# Office hours: a missing $\sqrt{\pi/e}$ in a hopping

**Student:** I have a model semiconductor channel with potential $V_0\sin^2(\pi x/a)$. I want a chain of delta wells with the same period $a$, mass $m$ and hopping $t$. In the delta chain an isolated well binds $\sqrt\kappa\,e^{-\kappa|x|}$, and $t=-(\hbar^2\kappa^2/m)e^{-\kappa a}$. So I need $|t|$ of the smooth chain to find $\kappa$.

**Lecturer:** Your value of $|t|$ is wrong, so we write the attempt down under that label.

## Wrong attempt (its answer is wrong)

**Student:** Let $\kappa(x)=\sqrt{2m(V-E)}/\hbar$ under the barrier, $k(x)=\sqrt{2m(E-V)}/\hbar$ in the well, and $E=\hbar\omega/2$ above the minimum.

1. The left state has the tail $\psi_L=\dfrac{C}{\sqrt{\kappa(x)}}\exp\left(-\int_{x_1}^{x}\kappa\,dx'\right)$ beyond its turning point $x_1$. The right state is its mirror image.
2. The surface formula at the median plane gives $|t|=(\hbar^2/m)\,C^2e^{-S}$, where $S$ is the integral of $\kappa$ between the turning points.
3. The connection formula gives $(2C/\sqrt k)\cos(\dots)$ in the well. Replacing $\cos^2$ by $\tfrac12$, normalisation reads $2C^2\int dx/k=1$, so $C^2=m\omega/(2\pi\hbar)$.
4. Hence $|t|=\dfrac{\hbar\omega}{2\pi}e^{-S}$.

With $E_R=\hbar^2\pi^2/(2ma^2)$ and $s=V_0/E_R$, the minimum has $\hbar\omega=2E_R\sqrt s$. The action is

$$S=2\sqrt s\,\left[\mathcal E(\mu)-(1-\mu)\mathcal K(\mu)\right],\qquad \mu=1-\frac1{\sqrt s},$$

with complete elliptic integrals of parameter $\mu$. For large $s$ this becomes $S\simeq2\sqrt s-\tfrac12-\ln(4s^{1/4})$. My answer is

$$|t|_{\text{wrong}}=\frac{4\sqrt e}{\pi}\,E_R\,s^{3/4}e^{-2\sqrt s}.$$

## The symptom

**Lecturer:** Test line 4 on two parabolic wells joined at the median plane, with minima at $\pm d$. Let $\ell=\sqrt{\hbar/(m\omega)}$. The isolated ground states are Gaussians, and the surface formula gives

$$|t|=\frac{\hbar\omega}{\sqrt\pi}\,\frac d\ell\,e^{-d^2/\ell^2}.$$

For an assumed $d/\ell=6$, this is 1.079 times your line 4. As $d/\ell\to\infty$ the ratio tends to $\sqrt{\pi/e}=1.075$, not to 1.

**Student:** Perhaps the surface formula is at fault.

**Lecturer:** Then derive it. For a mirror-symmetric pair, take the real even and odd eigenstates with energies $E_0+t$ and $E_0-t$. Their normalised sum and difference are localised states $\psi_L,\psi_R$, with

$$H\psi_L=E_0\psi_L+t\psi_R,\qquad H\psi_R=E_0\psi_R+t\psi_L.$$

Multiply the first by $\psi_R$, the second by $\psi_L$, subtract, and integrate over the left half-space. Green's theorem gives

$$t(1-2\epsilon)=-\frac{\hbar^2}{2m}\int_{\text{median}}\left(\psi_L\partial_n\psi_R-\psi_R\partial_n\psi_L\right)dS,$$

where $n$ points from L to R and $\epsilon$ is the weight of $\psi_R$ in the left half. Weak coupling means $\epsilon\to0$, and isolated-well states may then be inserted to leading order. In one dimension the surface is a point. Two delta-well tails give $-(\hbar^2\kappa^2/m)e^{-\kappa a}$, your own starting formula.

**Student:** I also diagonalised the sine-squared chain in plane waves, taking $|t|$ as a quarter of the lowest band's width. At an assumed depth $s=25$, the numerical hopping is 0.975 times my result, but 0.907 times the one with your factor. Mine is closer!

**Lecturer:** It is, and also at $s=100$, where the ratios are 1.03 and 0.955. But both formulas are leading forms for large $s$, so the limit decides. Suppose the first correction is proportional to $1/\sqrt s$. Twice the ratio at $s=100$ minus the ratio at $s=25$ cancels it. That leaves 1.08 for yours and 1.00 for the other. Your closeness at these depths comes from two errors of opposite effect.

Does your formula stay close to the numerical hopping as the wells deepen? The plot shows the numerical hopping divided by each leading form against $s$, the only parameter that enters these ratios. Without the factor the ratio passes through 1 and keeps rising towards $\sqrt{\pi/e}$, whereas with the factor it climbs towards 1 from below.

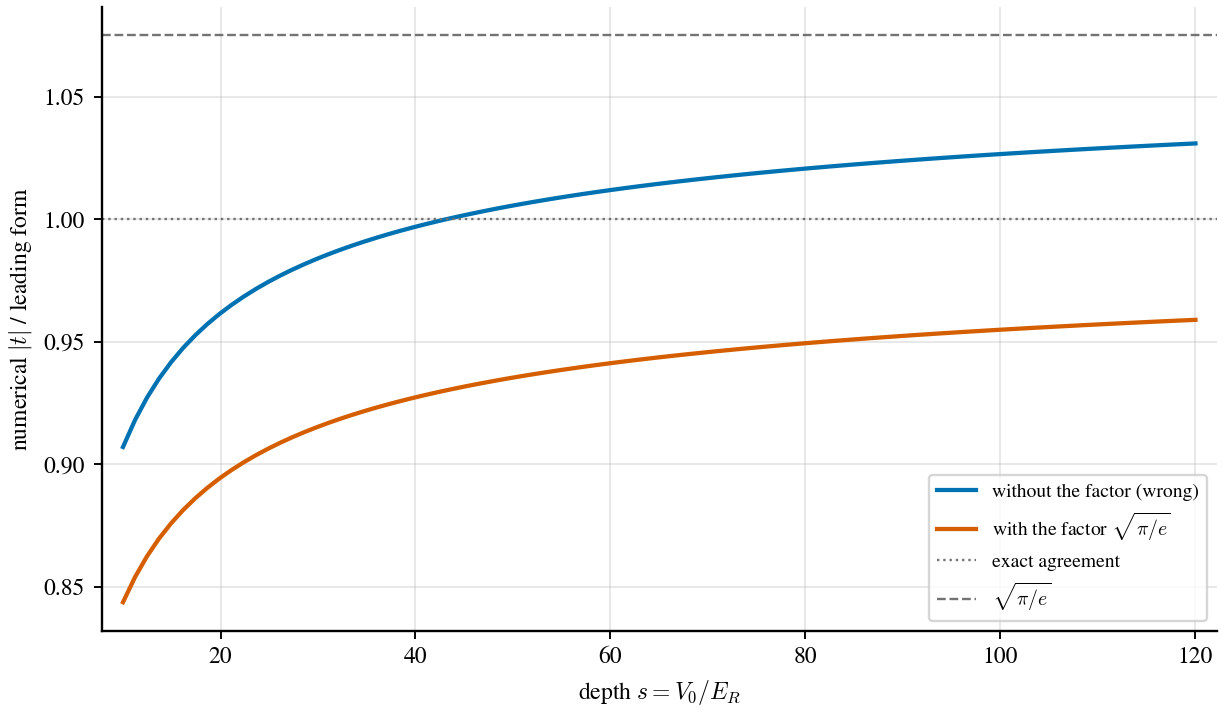

## The faulty line

**Student:** Which line is it, then?

**Lecturer:** Line 3. At $E=\hbar\omega/2$ the phase $\int k\,dx$ across the well is $\pi/2$, half a period of $\cos^2$. The phase in your cosine runs from $-\pi/4$ to $\pi/4$, where $\cos^2$ never falls below $\tfrac12$. Its replacement by $\tfrac12$ has no basis here. Your amplitude also contains $1/\sqrt k$, which diverges at both turning points. The normalisation has to come from the oscillator's ground state itself.

## The mended derivation

**Student:** But the tail in line 1 is semiclassical as well. Why keep it?

**Lecturer:** Because we match it far outside the turning point, while the potential is still parabolic. Measure $x$ from the left minimum and put $y=x/\ell$. The turning point is $y=1$, and

$$\int_{x_1}^{x}\kappa\,dx'=\tfrac12\left[y\sqrt{y^2-1}-\operatorname{arcosh}y\right]\simeq\frac{y^2}{2}-\frac14-\frac12\ln(2y)\qquad(y\gg1).$$

With $\kappa\simeq y/\ell$, the tail becomes $C\sqrt{2\ell}\,e^{1/4}e^{-y^2/2}$. The normalised ground state is $\pi^{-1/4}\ell^{-1/2}e^{-y^2/2}$. Equating them gives

$$C^2=\frac{1}{2\ell^2\sqrt{\pi e}}=\frac{m\omega}{2\hbar\sqrt{\pi e}}.$$

Line 2 then yields

$$|t|=\frac{\hbar\omega}{2\sqrt{\pi e}}\,e^{-S}.$$

This is your line 4 times $\sqrt{\pi/e}$. The action is unchanged, so the deep sine-squared chain has

$$|t|=\frac{4}{\sqrt\pi}\,E_R\left(\frac{V_0}{E_R}\right)^{3/4}\exp\left(-2\sqrt{\frac{V_0}{E_R}}\right).$$

## The effect of the slip on the delta-well chain

**Student:** A delta well has no parabolic bottom. Does the factor enter there at all?

**Lecturer:** Not in the delta formula: $\sqrt\kappa\,e^{-\kappa|x|}$ is already normalised. The slip enters through the hopping you ask the chain to reproduce. Equal hopping requires

$$(\kappa a)^2e^{-\kappa a}=\frac{\pi^2}{2}\frac{|t|}{E_R}.$$

We take the root with $\kappa a>2$, where the left side falls as $\kappa a$ grows. A smaller hopping therefore gives a larger $\kappa$.

Assume $m=0.2\,m_e$ and $a=10$ nm, keep $s=25$, and use the leading forms:

| Delta-well chain | With the slip (wrong) | Mended |
|---|---:|---:|
| $\lvert t\rvert$ (meV) | 0.02003 | 0.02154 |
| Bandwidth $4\lvert t\rvert$ (meV) | 0.08013 | 0.08615 |
| $\kappa$ (nm⁻¹) | 0.9816 | 0.9725 |

**Student:** So how much did the slip change?

**Lecturer:** Your chain's hopping and bandwidth are 6.98 % below those from the mended leading form, since the ratio of wrong to mended is $\sqrt{e/\pi}$. Your $\kappa$ is 0.936 % above the one from the mended leading form. The relative change in $\kappa$ is smaller because, by the logarithmic derivative of $(\kappa a)^2e^{-\kappa a}$, a small relative change in $|t|$ is divided by $\kappa a-2$, here 7.7.